# Capacitance of a cylindrical via with a liner and a depleted shell

I want the high-frequency capacitance between the metal core of a via and the doped semiconductor around it. The metal has radius $a$, the liner ends at $r=b$, and the depleted shell ends at $r=d$. The target is

$$
C=\frac{2\pi L}{\dfrac{\ln(b/a)}{\varepsilon_{\rm ox}}+\dfrac{\ln(d/b)}{\varepsilon_{\rm s}}} .
$$

The depletion charge fills a volume, so I can't simply declare two capacitors in series. I have to show that the *differential* capacitance takes this form.

## Premises and conventions

I use SI units. The permittivities $\varepsilon_{\rm ox}$ (liner) and $\varepsilon_{\rm s}$ (semiconductor) are absolute, and $q>0$ is the elementary charge. The voltage $V$ is that of the metal relative to the neutral semiconductor, and a positive field $E$ points outward.

1. The structure is coaxial with length $L$. The field is radial and depends on $r$ alone, so end fields are left out.
2. The semiconductor is p-type with uniform acceptor density $N_A$, fully ionized.
3. In depletion, the charge density is $-qN_A$ for $b<r<d$. For $r>d$ the semiconductor is neutral and free of field.
4. The liner has no charge in its volume. Its outer face, $r=b$, may carry a sheet charge $\lambda_i$ per unit length, which comprises fixed charge and any inversion electrons.
5. The small signal is slow enough for holes to follow at the edge $r=d$, and fast enough for $\lambda_i$ to keep its bias-point value. This is what I mean by high frequency.
6. The metal and the neutral semiconductor are equipotentials, with no resistive voltage drop. Their contact potential difference adds a constant $V_0$ to $V$.

## Charge balance and fields

Let $\lambda$ be the charge per unit length on the metal. The field vanishes beyond $d$, so Gauss's law on a cylinder just outside $d$ requires zero total charge:

$$
\lambda+\lambda_i=\pi qN_A\,(d^2-b^2). \tag{1}
$$

A cylinder inside the liner encloses $\lambda$ alone, so

$$
E_{\rm ox}(r)=\frac{\lambda}{2\pi\varepsilon_{\rm ox}r},\qquad a<r<b. \tag{2}
$$

A cylinder inside the depleted shell encloses $\lambda+\lambda_i-\pi qN_A(r^2-b^2)$. With (1) this is $\pi qN_A(d^2-r^2)$, and Gauss's law gives

$$
E_{\rm s}(r)=\frac{qN_A}{2\varepsilon_{\rm s}}\,\frac{d^2-r^2}{r},\qquad b<r<d. \tag{3}
$$

This field vanishes at $r=d$, as premise 3 demands.

## Voltage drops

The liner drop is the integral of (2):

$$
V_{\rm ox}=\int_a^b E_{\rm ox}\,dr=\frac{\lambda}{2\pi\varepsilon_{\rm ox}}\ln\frac ba. \tag{4}
$$

For the semiconductor drop I split the integrand of (3) into $d^2/r$ and $-r$:

$$
\psi_s=\int_b^d E_{\rm s}\,dr
=\frac{qN_A}{2\varepsilon_{\rm s}}\left[d^2\ln\frac db-\frac{d^2-b^2}{2}\right]. \tag{5}
$$

The terminal voltage is therefore

$$
V=V_0+\frac{\lambda}{2\pi\varepsilon_{\rm ox}}\ln\frac ba+\psi_s(d). \tag{6}
$$

## The small-signal derivative

The capacitance I need is $C=L\,d\lambda/dV$ at fixed $\lambda_i$. Both $\lambda$ and $V$ depend on $d$, so I differentiate each with respect to $d$.

From (1), with $\lambda_i$ held fixed,

$$
\frac{d\lambda}{dd}=2\pi qN_A\,d. \tag{7}
$$

From (5), the product rule gives

$$
\frac{d\psi_s}{dd}=\frac{qN_A}{2\varepsilon_{\rm s}}\left[2d\ln\frac db+d-d\right]
=\frac{qN_A\,d}{\varepsilon_{\rm s}}\ln\frac db. \tag{8}
$$

The two terms without a logarithm cancel. Putting (7) and (8) into the derivative of (6),

$$
\frac{dV}{dd}=qN_A\,d\left[\frac{\ln(b/a)}{\varepsilon_{\rm ox}}+\frac{\ln(d/b)}{\varepsilon_{\rm s}}\right]. \tag{9}
$$

Dividing (7) by (9) and multiplying by $L$ removes the factor $qN_Ad$:

$$
\boxed{\,C=\frac{2\pi L}{\dfrac{\ln(b/a)}{\varepsilon_{\rm ox}}+\dfrac{\ln(d/b)}{\varepsilon_{\rm s}}}\,} \tag{10}
$$

Equivalently,

$$
\frac1C=\frac1{C_{\rm ox}}+\frac1{C_{\rm s}},\qquad
C_{\rm ox}=\frac{2\pi\varepsilon_{\rm ox}L}{\ln(b/a)},\qquad
C_{\rm s}=\frac{2\pi\varepsilon_{\rm s}L}{\ln(d/b)}. \tag{11}
$$

The doping enters (10) through $d$ alone.

The change in field shows why a filled shell acts like a capacitor with a plate at $d$. Varying $d$ in (3) at fixed $r$ and using (7),

$$
\delta E_{\rm s}(r)=\frac{qN_A\,d\,\delta d}{\varepsilon_{\rm s}r}=\frac{\delta\lambda}{2\pi\varepsilon_{\rm s}r}.
$$

This is the field of a charge $\delta\lambda$ on the axis side, terminated at $r=d$. The signal changes the charge at the moving edge and leaves the acceptors already exposed as they were.

## Where the high-frequency premise enters

To see what premise 5 does, I let part of the interface charge follow: $\delta\lambda_i=-s\,\delta\lambda$ with $0\le s\le1$. Equation (1) then gives $2\pi qN_Ad\,\delta d=(1-s)\,\delta\lambda$, and (8) gives $\delta\psi_s=(1-s)\,\delta\lambda\,\ln(d/b)/(2\pi\varepsilon_{\rm s})$. Hence

$$
C_s^{\rm partial}=\frac{2\pi L}{\dfrac{\ln(b/a)}{\varepsilon_{\rm ox}}+(1-s)\dfrac{\ln(d/b)}{\varepsilon_{\rm s}}}. \tag{12}
$$

Here $C_s^{\rm partial}$ denotes the total capacitance of the via with this partial response. At $s=0$ it is (10). At $s=1$ the interface charge screens the whole signal and the result is $C_{\rm ox}$, even though a depleted shell is present. Formula (10) thus also covers inversion, provided the inversion electrons stay frozen during the signal and $d$ takes its value at the bias point.

## Accumulation and the fall with bias

In accumulation I model the extra holes as a sheet at $r=b$ that follows the signal, with the semiconductor neutral outside it. There is then no semiconductor drop, and (6) reduces to $V=V_0+\lambda\ln(b/a)/(2\pi\varepsilon_{\rm ox})$. Its derivative gives $C=C_{\rm ox}$, which is also (10) at $d=b$. The two branches join at flat band.

In depletion, differentiating (10) gives

$$
\frac{dC}{dd}=-\frac{C^2}{2\pi\varepsilon_{\rm s}L\,d}<0. \tag{13}
$$

For a bias sweep at constant $\lambda_i$, (9) is positive, so $d$ grows with $V$ and $C$ falls. I can write the slope without any logarithm. The bracket in (9) equals $2\pi L/C$, so $dV/dd=2\pi LqN_Ad/C$. Dividing (13) by this and using $d(C^{-2})=-2C^{-3}\,dC$,

$$
\frac{d}{dV}\frac1{C^2}=\frac{2}{q\varepsilon_{\rm s}N_A\,(2\pi dL)^2}. \tag{14}
$$

The area in this slope is that of the depletion edge, $2\pi dL$. It grows with bias, so a plot of $1/C^2$ against $V$ flattens as the shell widens.

## Two checks on the form

**Planar limit.** I set $a=b-t$ and $d=b+w$, and let $b\to\infty$ at fixed $t$ and $w$. Then $b\ln(b/a)\to t$ and $b\ln(d/b)\to w$, so

$$
\frac{C}{2\pi bL}\to\frac1{t/\varepsilon_{\rm ox}+w/\varepsilon_{\rm s}},
$$

which is the capacitance per area of two flat layers in series.

**Differential against total charge.** Let $V_{\rm FB}$ be the flat-band voltage, where $d=b$. At constant $\lambda_i$, the charge added to the metal since flat band is $\Delta Q=\pi qN_AL(d^2-b^2)$, and

$$
V-V_{\rm FB}=\frac{\Delta Q}{C_{\rm ox}}+\psi_s. \tag{15}
$$

From (5), with $y=d^2/b^2>1$,

$$
\frac{\psi_s}{\Delta Q}-\frac1{C_{\rm s}}
=\frac1{4\pi\varepsilon_{\rm s}L}\left[\frac{\ln y}{y-1}-1\right]<0,
$$

because $\ln y<y-1$. The ratio $\Delta Q/(V-V_{\rm FB})$ is therefore larger than $C$. The series formula belongs to the derivative, and I must not use it to get the total charge from the total voltage.

## Finding the depletion edge

For a given semiconductor drop $\psi_s$, I write $u=d/b$ and multiply (5) by $4\varepsilon_{\rm s}/(qN_Ab^2)$:

$$
2u^2\ln u-u^2+1=\kappa,\qquad \kappa=\frac{4\varepsilon_{\rm s}\psi_s}{qN_Ab^2}. \tag{16}
$$

The left side is zero at $u=1$, has derivative $4u\ln u>0$ for $u>1$, and grows without bound. Each $\psi_s>0$ therefore fixes one edge $d=ub$.

## Numerical illustration

I take a via with a metal diameter of 10 µm, a depth of 100 µm and an oxide liner of 500 nm. I read the stated diameter as that of the metal, so $a=$ 5.0 µm and $b=$ 5.5 µm.

The remaining parameters are assumed for a model system: relative permittivities of 3.9 for the liner and 11.7 for the semiconductor, an acceptor density of 10¹⁵ cm⁻³, and a semiconductor drop of $\psi_s=$ 0.5 V. I also assume that no inversion electrons are present, so $\lambda_i$ keeps its flat-band value.

Equation (16) has $\kappa=$ 0.0427 and the root $u=$ 1.143. The depletion edge lies at $d=$ 6.29 µm, so the shell is 0.786 µm thick. Equations (11) and (10) then give:

| Quantity | Value |
|---|---|
| Liner, $C_{\rm ox}$ | 228 fF |
| Depleted shell, $C_{\rm s}$ | 487 fF |
| Via at high frequency, $C$ | 155 fF |
| Ratio $C/C_{\rm ox}$ | 0.682 |

By (15), this state lies 2.55 V above flat band, of which 2.05 V drops across the liner.

To test the derivative numerically, I move $d$ up and down by a relative step of 0.001, integrate the charge density and the fields afresh, and divide the charge difference by the voltage difference. This gives 155 fF, in agreement with (10). The total-charge ratio $\Delta Q/(V-V_{\rm FB})$ is 183 fF, larger than $C$ as derived.

The plot below shows $C$ and the total-charge ratio against the voltage above flat band, with the via's dimensions, permittivities and acceptor density held at the values above and $\lambda_i$ constant. Both start from $C_{\rm ox}$ near flat band and fall as the shell widens, but $C$ falls faster, so the gap between them grows with bias.

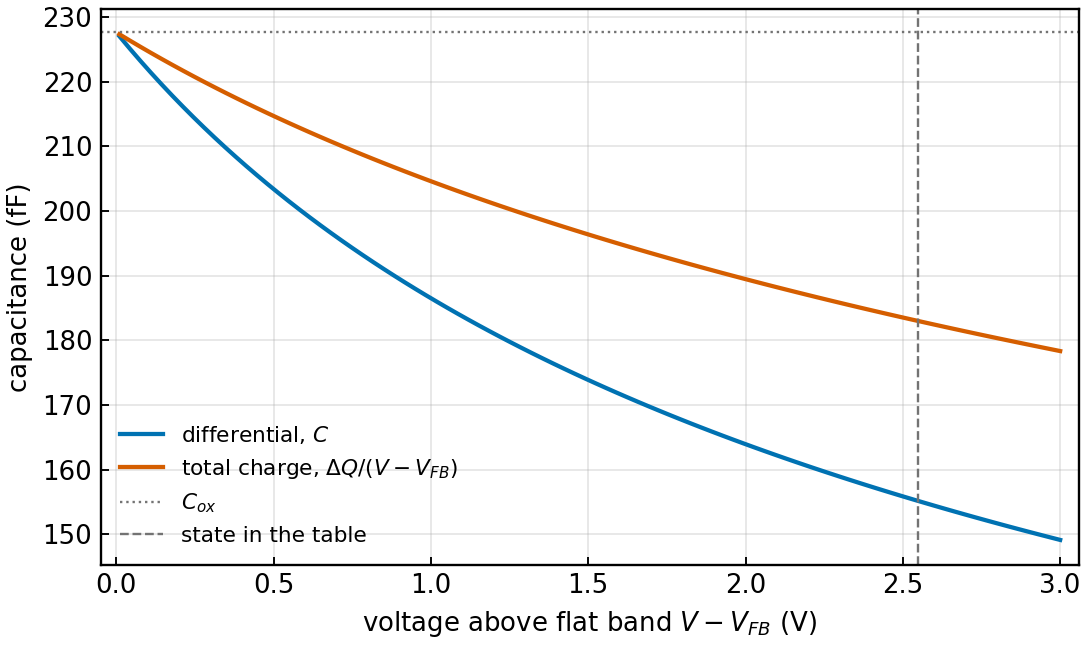

For this model via, depletion thus lowers the capacitance from 228 fF in accumulation to 155 fF.